\section*{El-Sayed's rule from the one-centre spin--orbit operator}

I work with clamped nuclei and a spin-free electronic Hamiltonian, perturbed by the effective one-electron spin--orbit operator
\begin{equation}\label{eq:hso}
H_{\mathrm{SO}}=\sum_e \mathbf h(\mathbf r_e)\cdot\mathbf s_e,\qquad
\mathbf h=\sum_A \xi_A(r_A)\,\boldsymbol\ell_A,\qquad
\boldsymbol\ell_A=-\mathrm i\,(\mathbf r-\mathbf R_A)\times\nabla .
\end{equation}
Here $e$ labels electrons, $A$ labels nuclei, and $r_A=|\mathbf r-\mathbf R_A|$. I measure angular momenta in units of $\hbar$, so that $\mathbf s=\boldsymbol\sigma/2$ with the Pauli matrices $\sigma_k$, and the real radial functions $\xi_A$ are energies. All spatial orbitals are real and orthonormal. The reference $|0\rangle$ is a closed-shell determinant with occupied orbitals $i,j$ and empty orbitals $a,b$; the labels $p,q$ stand for orbitals of either kind. Cartesian components carry the indices $k,m,\mu,\nu$, and I abbreviate $\mathbf h_{pq}=\langle p|\mathbf h|q\rangle$.

\subsection*{Problem 1. Matrix elements between real orbitals}

Show that $\mathbf h_{pq}$ is imaginary and antisymmetric, and find its diagonal elements.

\paragraph{Solution.}
Each component of $\boldsymbol\ell_A$ is Hermitian. It differentiates with respect to the angles about $A$ at fixed $r_A$, so it commutes with $\xi_A(r_A)$. A product of commuting Hermitian operators is Hermitian, which gives $\mathbf h_{pq}^*=\mathbf h_{qp}$.

By Eq.~\eqref{eq:hso}, $\mathbf h$ is also $-\mathrm i$ times a real differential operator. Its integral between two real functions is therefore imaginary, $\mathbf h_{pq}^*=-\mathbf h_{pq}$. Equating my two expressions for the complex conjugate, I obtain
\begin{equation}\label{eq:anti}
\mathbf h_{qp}=-\mathbf h_{pq},\qquad \mathbf h_{pp}=0 .
\end{equation}
The argument holds for each nucleus's term separately and for any real functions that vanish at infinity, wherever they are centred.

\subsection*{Problem 2. The one-centre operator}

Expand the orbitals in an atomic basis, taken to be orthonormal, with $s$ functions and at most one real $p$ shell on each atom. Define the one-centre approximation by keeping a matrix element of $\xi_A\boldsymbol\ell_A$ when both basis functions belong to atom $A$ and dropping it otherwise. Express $\mathbf h_{pq}$ through the expansion coefficients, and bound its magnitude.

\paragraph{Solution.}
An $s$ function on $A$ is annihilated by $\boldsymbol\ell_A$. By Hermiticity, every one-centre element with an $s$ function on either side vanishes. With coordinates measured from $A$, I write the $p$ functions and their spin--orbit constant as
\begin{equation}
\chi^A_\mu=\sqrt{\frac{3}{4\pi}}\,\frac{x_\mu}{r}\,f_A(r),\qquad
\zeta_A=\int_0^\infty \xi_A(r)\,f_A(r)^2\,r^2\,dr ,
\end{equation}
where $f_A$ is the normalised radial function. I take $\zeta_A>0$. Within the shell the perturbation is $\zeta_A\,\boldsymbol\ell\cdot\mathbf s$. Its eigenvalues are $\zeta_A/2$ for total angular momentum $3/2$ and $-\zeta_A$ for total angular momentum $1/2$, so in my convention a single $p$ electron has the fine-structure splitting $3\zeta_A/2$.

The operator $\ell_k=-\mathrm i\sum_{\mu\nu}\epsilon_{k\mu\nu}x_\mu\partial_\nu$, with $\epsilon$ the Levi-Civita symbol, passes through the radial factor and acts on the coordinate in front of it:
\begin{equation}\label{eq:lp}
\ell_k\chi_\nu=-\mathrm i\sum_\mu\epsilon_{k\mu\nu}\chi_\mu,\qquad
\langle\chi^A_\mu|\xi_A\ell_{A,k}|\chi^A_\nu\rangle=-\mathrm i\,\zeta_A\,\epsilon_{k\mu\nu}.
\end{equation}
In particular $\ell_z\chi_x=\mathrm i\chi_y$ and $\ell_x\chi_x=0$. I collect the three $p$ coefficients of orbital $q$ on atom $A$ into a real vector $\mathbf c_q^A$. Contracting Eq.~\eqref{eq:lp} with two such vectors and summing over atoms gives
\begin{equation}\label{eq:cross}
\mathbf h_{pq}=-\mathrm i\sum_A\zeta_A\;\mathbf c_p^A\times\mathbf c_q^A .
\end{equation}
An atom thus contributes a vector of magnitude $\zeta_Ac_pc_q\sin\theta$, where $c_p$ and $c_q$ are the lengths of the two coefficient vectors and $\theta$ is the angle between them. Parallel $p$ components contribute zero, and perpendicular ones contribute $\zeta_Ac_pc_q$.

Normalisation in an orthonormal basis implies $\sum_A|\mathbf c_q^A|^2\le1$. The triangle and Cauchy--Schwarz inequalities then give
\begin{equation}\label{eq:bound}
|\mathbf h_{pq}|\le\zeta_{\max}\sum_A|\mathbf c_p^A|\,|\mathbf c_q^A|\le\zeta_{\max},
\end{equation}
with $\zeta_{\max}$ the largest constant in the molecule.

\subsection*{Problem 3. From orbitals to singlets and triplets}

Construct the singlet and the triplet of the configuration $i\to a$. Find the matrix element of $H_{\mathrm{SO}}$ between the singlet of $i\to a$ and the triplet of $j\to b$, and between the reference and that triplet.

\paragraph{Solution.}
I treat all four spin states together by attaching a $2\times2$ matrix $U$ to the excitation:
\begin{equation}
|ia;U\rangle=\frac1{\sqrt2}\sum_{\alpha\beta}U_{\alpha\beta}\,\hat a^\dagger_{a\alpha}\hat a_{i\beta}|0\rangle ,
\end{equation}
where Greek letters from the start of the alphabet run over the two spin projections. The overlap of two such states of one configuration is $\tfrac12\operatorname{tr}(U^\dagger W)$. The reference is a singlet. The excitation operator is invariant under spin rotations for $U=1$, and the three operators with $U=\sigma_k$ transform as a vector. Hence
\begin{equation}
|S_{ia}\rangle=|ia;1\rangle,\qquad |T^k_{ia}\rangle=|ia;\sigma_k\rangle
\end{equation}
are the normalised singlet and three orthonormal Cartesian triplet components. The component $T^z$ has $M_S=0$, and $\mp(T^x\pm\mathrm iT^y)/\sqrt2$ have $M_S=\pm1$.

For occupied spin orbitals $I,J$ and empty ones $P,Q$, I put $|\Phi_I^P\rangle=\hat a_P^\dagger\hat a_I|0\rangle$. The Slater--Condon rules for a one-electron operator $G$ with elements $g$ read
\begin{equation}\label{eq:sc}
\begin{aligned}
\langle\Phi_I^P|G|\Phi_J^Q\rangle&=\delta_{IJ}\,g_{PQ}-\delta_{PQ}\,g_{JI}+\delta_{IJ}\delta_{PQ}\sum_{L\ \mathrm{occ}}g_{LL},\\
\langle0|G|\Phi_J^Q\rangle&=g_{JQ}.
\end{aligned}
\end{equation}
In my case $g_{p\alpha,q\beta}=\tfrac12\sum_m h^m_{pq}(\sigma_m)_{\alpha\beta}$, and the sum over $L$ vanishes by Eq.~\eqref{eq:anti}. I multiply the first line of Eq.~\eqref{eq:sc} by $\tfrac12U^*_{\alpha\beta}W_{\gamma\delta}$, with $P=a\alpha$, $I=i\beta$, $Q=b\gamma$ and $J=j\delta$. In the first term the hole spins are equal, and in the second the particle spins are equal. Both spin sums close into traces:
\begin{equation}\label{eq:trace}
\langle ia;U|H_{\mathrm{SO}}|jb;W\rangle=\frac14\sum_m\Big[\delta_{ij}h^m_{ab}\operatorname{tr}(U^\dagger\sigma_mW)-\delta_{ab}h^m_{ji}\operatorname{tr}(U^\dagger W\sigma_m)\Big].
\end{equation}
Two singlets do not couple, because $\operatorname{tr}\sigma_m=0$. For $U=1$ and $W=\sigma_k$ I use $\operatorname{tr}(\sigma_m\sigma_k)=2\delta_{mk}$ and find
\begin{equation}\label{eq:st}
K^k_{ia,jb}\equiv\langle S_{ia}|H_{\mathrm{SO}}|T^k_{jb}\rangle=\frac12\Big(\delta_{ij}\,h^k_{ab}-\delta_{ab}\,h^k_{ji}\Big).
\end{equation}
The second line of Eq.~\eqref{eq:sc} gives $\sum_m h^m_{jb}\operatorname{tr}(\sigma_mW)/(2\sqrt2)$ for the element with the reference. This is zero for a singlet, and for a triplet it is
\begin{equation}\label{eq:gs}
\langle0|H_{\mathrm{SO}}|T^k_{jb}\rangle=\frac{h^k_{jb}}{\sqrt2}.
\end{equation}

I define the strength of a singlet--triplet coupling by
\begin{equation}
V=\Big(\sum_k\big|\langle S|H_{\mathrm{SO}}|T^k\rangle\big|^2\Big)^{1/2}.
\end{equation}
A unitary change of the triplet basis leaves this norm unchanged, so the $M_S$ components give the same $V$. Equation~\eqref{eq:st} now separates into three cases. For the same configuration the element is $\tfrac12(h^k_{aa}-h^k_{ii})$, which is zero by Eq.~\eqref{eq:anti}. For configurations that differ in both the hole and the particle, both Kronecker symbols vanish. For configurations that differ in one orbital, $p$ against $q$, one term remains and
\begin{equation}\label{eq:half}
V=\tfrac12|\mathbf h_{pq}| .
\end{equation}
In the one-centre approximation Eq.~\eqref{eq:bound} limits this strength to $\zeta_{\max}/2$.

\subsection*{Problem 4. States with response amplitudes}

Let $X_{ia}$ and $Y_{ia}$ be real normalised eigenvectors of the singlet and triplet Tamm--Dancoff response matrices. Define their coupling as the matrix element between $|S\rangle=\sum X_{ia}|S_{ia}\rangle$ and $|T^k\rangle=\sum Y_{ia}|T^k_{ia}\rangle$. Find what becomes of the zero for equal configurations, and evaluate the coupling in a space of two configurations.

\paragraph{Solution.}
By linearity the coupling is the bilinear form
\begin{equation}\label{eq:bil}
\langle S|H_{\mathrm{SO}}|T^k\rangle=\sum_{ia,jb}X_{ia}K^k_{ia,jb}Y_{jb}=X^{\mathsf T}K^kY .
\end{equation}
Exchanging $ia$ with $jb$ in Eq.~\eqref{eq:st} transposes both orbital matrix elements, so Eq.~\eqref{eq:anti} makes $K^k$ antisymmetric. It follows that $X^{\mathsf T}K^kX=0$. A singlet and a triplet with the same real amplitudes do not couple, however many configurations they contain. For unequal amplitudes I can subtract from $Y$ its projection on $X$ without changing Eq.~\eqref{eq:bil}: the coupling comes from the part of the triplet vector that is orthogonal to the singlet vector.

With two configurations, labelled 1 and 2, I write $X=(\cos\varphi_S,\sin\varphi_S)$ and $Y=(\cos\varphi_T,\sin\varphi_T)$. The diagonal of $K^k$ is zero and $K^k_{21}=-K^k_{12}$, so
\begin{equation}
X^{\mathsf T}K^kY=K^k_{12}\,(\cos\varphi_S\sin\varphi_T-\sin\varphi_S\cos\varphi_T)=K^k_{12}\sin(\varphi_T-\varphi_S).
\end{equation}
The magnitude rises from zero for equal orbital character to $|K^k_{12}|$ for orthogonal amplitude vectors.

\subsection*{Problem 5. The rule for a planar molecule}

Place all nuclei in the plane $x=0$. Call the orbitals that are odd under $x\to-x$ the $\pi$ and $\pi^*$ orbitals, and let $n$ be an even, occupied lone-pair orbital. Find the couplings among $n\pi^*$ and $\pi\pi^*$ configurations in the one-centre approximation. Identify the integrals that this approximation drops between two $\pi$ orbitals.

\paragraph{Solution.}
The odd functions of my basis are the $\chi_x^A$. A $\pi$ orbital therefore has $\mathbf c_\pi^A=u_A\hat{\mathbf x}$ on every atom, whereas $\mathbf c_n^A$ lies in the molecular plane. For any two odd orbitals the coefficient vectors are parallel, and Eq.~\eqref{eq:cross} gives $\mathbf h_{\pi\pi'}=0$. For the pair $n,\pi$ they are perpendicular on every atom where both are nonzero, and
\begin{equation}\label{eq:npi}
\mathbf h_{n\pi}=-\mathrm i\sum_A\zeta_A\,u_A\;\mathbf c_n^A\times\hat{\mathbf x}.
\end{equation}

The configurations $n\to\pi^*$ and $\pi\to\pi^*$ with a common empty orbital differ in the hole, so Eq.~\eqref{eq:half} applies with $\mathbf h_{n\pi}$, whichever of the two is the singlet. Between two $\pi\pi^*$ configurations, every orbital element in Eq.~\eqref{eq:st} connects two odd orbitals and vanishes. Between two $n\pi^*$ configurations with the same $n$, the particle term connects two odd orbitals and the hole term contains $\mathbf h_{nn}=0$. When $n$ and $\pi$ have $p$ components on a single common atom, of lengths $c_n$ and $c_\pi$ and with constant $\zeta$, I arrive at
\begin{equation}\label{eq:rule}
\begin{aligned}
V({}^1n\pi^*,{}^3\pi\pi^*)&=V({}^1\pi\pi^*,{}^3n\pi^*)=\frac{\zeta}{2}\,c_nc_\pi,\\
V({}^1\pi\pi^*,{}^3\pi\pi^*)&=V({}^1n\pi^*,{}^3n\pi^*)=0 .
\end{aligned}
\end{equation}
This is El-Sayed's rule: the singlet and the triplet couple when the orbital type changes between them. With several common atoms the first line becomes $\tfrac12|\mathbf h_{n\pi}|$, with the vector sum of Eq.~\eqref{eq:npi}. By Eq.~\eqref{eq:bil}, the zeros persist for arbitrary amplitudes as long as both states stay within the $\pi\pi^*$ class, or both within the $n\pi^*$ class of one lone pair.

The condition of a common lone pair is needed. If two even orbitals $n$ and $n'$ have perpendicular in-plane $p$ components on a single common atom, their cross product points along $x$, and $n\pi^*$ couples to $n'\pi^*$ with strength $\zeta c_nc_{n'}/2$. The quantity that decides is the angle between the $p$ components on a shared atom.

To identify the dropped integrals, I return to the full operator of Eq.~\eqref{eq:hso}. The reflection $x\to-x$ leaves every $\xi_A$ and $\ell_{A,x}$ unchanged and reverses $\ell_{A,y}$ and $\ell_{A,z}$. Between two odd orbitals the $y$ and $z$ components therefore vanish by symmetry. The $x$ component is a linear combination of the integrals
\begin{equation}
\langle\chi_x^{B}|\,\xi_A\ell_{A,x}\,|\chi_x^{B'}\rangle .
\end{equation}
For $B'=A$ the integral is zero because $\ell_x\chi_x=0$. For $B=A$ it is zero for the same reason, after I let the Hermitian operator act to the left. For $B=B'$ it is zero by Problem 1. All one-centre and two-centre integrals thus vanish, and within this basis any coupling between two $\pi\pi^*$ states of a planar molecule comes from integrals over three distinct centres.

\subsection*{Problem 6. The couplings in a model of formaldehyde}

Model formaldehyde, $\mathrm{H_2CO}$, with an assumed planar geometry that has two mirror planes. The plane $x=0$ contains the four atoms, the $z$ axis runs along the C--O bond, and the reflection $y\to-y$ exchanges the hydrogen atoms, which carry $s$ functions alone. Keep two occupied orbitals and one empty orbital active:
\begin{equation}
\begin{aligned}
n&=n_{\mathrm O}\chi_y^{\mathrm O}+n_{\mathrm C}\chi_y^{\mathrm C}+n_{\mathrm H}\chi^{\mathrm H},\\
\pi&=u_{\mathrm O}\chi_x^{\mathrm O}+u_{\mathrm C}\chi_x^{\mathrm C},\qquad
\pi^*=-u_{\mathrm C}\chi_x^{\mathrm O}+u_{\mathrm O}\chi_x^{\mathrm C}.
\end{aligned}
\end{equation}
Here $\chi^{\mathrm H}$ is the normalised difference of the two hydrogen $s$ functions. The assumed coefficients are $n_{\mathrm O}=0.9$, $n_{\mathrm C}=-0.2$ and $u_{\mathrm O}=0.8$, with $n_{\mathrm H}$ and $u_{\mathrm C}$ positive. The assumed spin--orbit constants are $\zeta_{\mathrm O}=20$~meV and $\zeta_{\mathrm C}=4$~meV. Find all singlet--triplet couplings among the reference $S_0$, the states $S_n,T_n$ of $n\to\pi^*$, and the states $S_\pi,T_\pi$ of $\pi\to\pi^*$.

\paragraph{Solution.}
Normalisation fixes $u_{\mathrm C}=0.600$ and $n_{\mathrm H}=0.387$. The hydrogen part of $n$ takes up weight but does not enter Eq.~\eqref{eq:cross}. Using $\hat{\mathbf y}\times\hat{\mathbf x}=-\hat{\mathbf z}$, I find
\begin{equation}
\mathbf h_{n\pi}=\mathrm i\lambda\,\hat{\mathbf z},\qquad
\mathbf h_{n\pi^*}=\mathrm i\lambda'\,\hat{\mathbf z},\qquad
\mathbf h_{\pi\pi^*}=0,
\end{equation}
with the two real constants
\begin{equation}
\begin{aligned}
\lambda&=\zeta_{\mathrm O}n_{\mathrm O}u_{\mathrm O}+\zeta_{\mathrm C}n_{\mathrm C}u_{\mathrm C}=13.9\ \mathrm{meV},\\
\lambda'&=-\zeta_{\mathrm O}n_{\mathrm O}u_{\mathrm C}+\zeta_{\mathrm C}n_{\mathrm C}u_{\mathrm O}=-11.4\ \mathrm{meV}.
\end{aligned}
\end{equation}
These values and all that follow belong to the model. Since the vectors point along $z$, the components $T^x$ and $T^y$ couple to none of the three singlets. For $S_n$ with $T^z_\pi$, Eq.~\eqref{eq:st} has $i=n$ and $j=\pi$, and gives $-\tfrac12h^z_{\pi n}=\mathrm i\lambda/2$. Interchanging the holes reverses the sign. Equation~\eqref{eq:gs} supplies the elements with the reference, and the complete table of $\langle S|H_{\mathrm{SO}}|T^z\rangle$ is
\begin{equation}\label{eq:table}
\begin{array}{c|cc}
 & T_n^z & T_\pi^z\\ \hline
S_0 & \mathrm i\lambda'/\sqrt2 & 0\\
S_n & 0 & \mathrm i\lambda/2\\
S_\pi & -\mathrm i\lambda/2 & 0
\end{array}
\end{equation}
The nonzero strengths are
\begin{equation}
\begin{aligned}
V(S_n,T_\pi)=V(S_\pi,T_n)&=\tfrac12|\lambda|=6.96\ \mathrm{meV},\\
V(S_0,T_n)&=|\lambda'|/\sqrt2=8.09\ \mathrm{meV}.
\end{aligned}
\end{equation}
The first is 0.696 of the bound $\zeta_{\mathrm O}/2$. The single-atom formula \eqref{eq:rule}, applied to oxygen, gives 7.20~meV. The carbon term has the opposite sign and lowers this by 3.3 percent.

To follow the oxygen and carbon terms of $\lambda$ and $\lambda'$ as the polarity of the $\pi$ bond changes, I plot the two strengths against $u_{\mathrm O}$, with $u_{\mathrm C}$ fixed by normalisation and with $n_{\mathrm O}=0.9$, $n_{\mathrm C}=-0.2$, $\zeta_{\mathrm O}=20$~meV and $\zeta_{\mathrm C}=4$~meV held constant. Apart from a zero at small $u_{\mathrm O}$, where the two terms cancel, $V(S_n,T_\pi)$ grows with $u_{\mathrm O}$, close to the straight line of the single-atom formula and always below its bound $\zeta_{\mathrm O}/2$. As $\pi$ concentrates on oxygen, $\pi^*$ moves to carbon, and $V(S_0,T_n)$ falls until only the small carbon term is left.

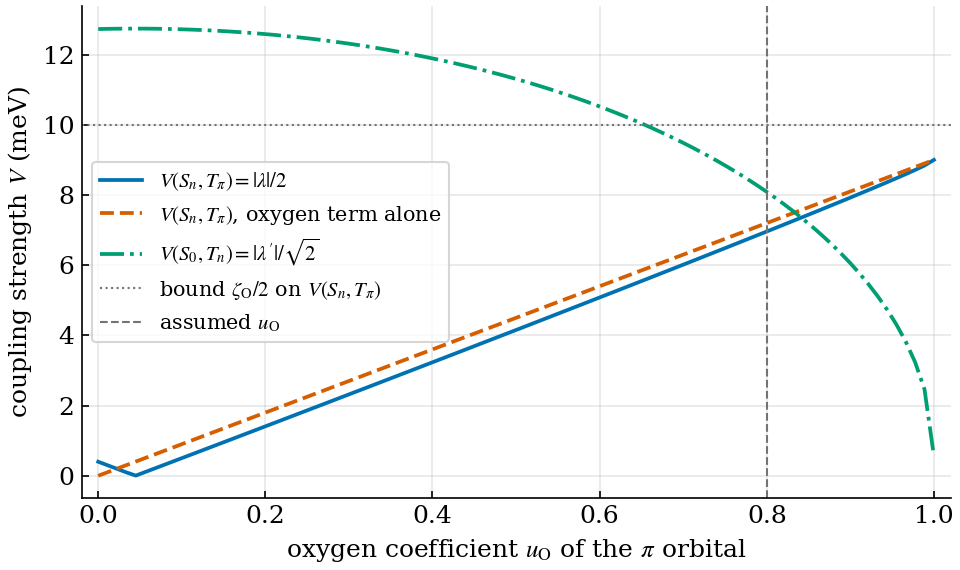

I can trace the zeros of the table to the two mirror planes. Under the reflections $(x\to-x,\ y\to-y)$ the orbital $n$ has parities $(+,-)$, and $\pi$ and $\pi^*$ have $(-,+)$. With equal functions $\xi_A$ on the two hydrogen atoms, the components $h^x$, $h^y$ and $h^z$ have parities $(+,-)$, $(-,+)$ and $(-,-)$. An integral vanishes unless its integrand is even under both reflections. The products $n\pi$ and $n\pi^*$ have $(-,-)$ and select $h^z$, while $\pi\pi^*$ has $(+,+)$ and matches no component. Together with Eq.~\eqref{eq:anti}, this shows that the zeros in Eq.~\eqref{eq:table} and the selection of $T^z$ survive when the multicentre integrals are restored.

\subsection*{Problem 7. Triplet character of the $n\pi^*$ singlet of formaldehyde}

Restrict the model to the three singlets and six triplet components of Problem 6. Take the spin-free Hamiltonian to be diagonal in them, with $T_\pi$ above $S_n$ by an assumed gap $\Delta=2$~eV. Find the energy shift and the triplet content of the state that develops from $S_n$.

\paragraph{Solution.}
I first find which states are connected to $S_n$. It couples to no singlet, and by Eq.~\eqref{eq:table} its one triplet partner is $T^z_\pi$. That component couples to neither $S_0$ nor $S_\pi$. For its elements with other triplet components I set $U=\sigma_z$ in Eq.~\eqref{eq:trace}, where the sum reduces to $m=z$. Both traces then equal $\operatorname{tr}W$, which is zero for a Pauli matrix. The pair $S_n,T_\pi^z$ is therefore a closed block. With energies measured from the unperturbed $S_n$, it reads
\begin{equation}
H=\begin{pmatrix}0&\mathrm i\lambda/2\\-\mathrm i\lambda/2&\Delta\end{pmatrix}.
\end{equation}
The secular equation is $E(E-\Delta)=\lambda^2/4$, and the root that tends to zero with $\lambda$ is
\begin{equation}
E_-=\tfrac12\Big(\Delta-\sqrt{\Delta^2+\lambda^2}\Big)=-0.0242\ \mathrm{meV}.
\end{equation}
The first row of the eigenvalue equation gives $2|E_-/\lambda|$ for the magnitude of the ratio of the triplet coefficient to the singlet coefficient. I normalise the vector and eliminate $\lambda^2$ with the secular equation to obtain the triplet weight
\begin{equation}
w=\frac{4E_-^2}{\lambda^2+4E_-^2}=\frac{E_-}{2E_--\Delta}=\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+\lambda^2}}\right).
\end{equation}
Its leading term in $\lambda/\Delta$ is $\lambda^2/(4\Delta^2)=V(S_n,T_\pi)^2/\Delta^2$. With the assumed parameters, $w$ is 12.1 parts per million.

In this model of formaldehyde, the whole triplet content of the $n\pi^*$ singlet is the $\pi\pi^*$ triplet component with zero spin projection on the C--O axis. The $n\pi^*$ triplet lies outside the block and contributes nothing, whatever its energy separation from $S_n$.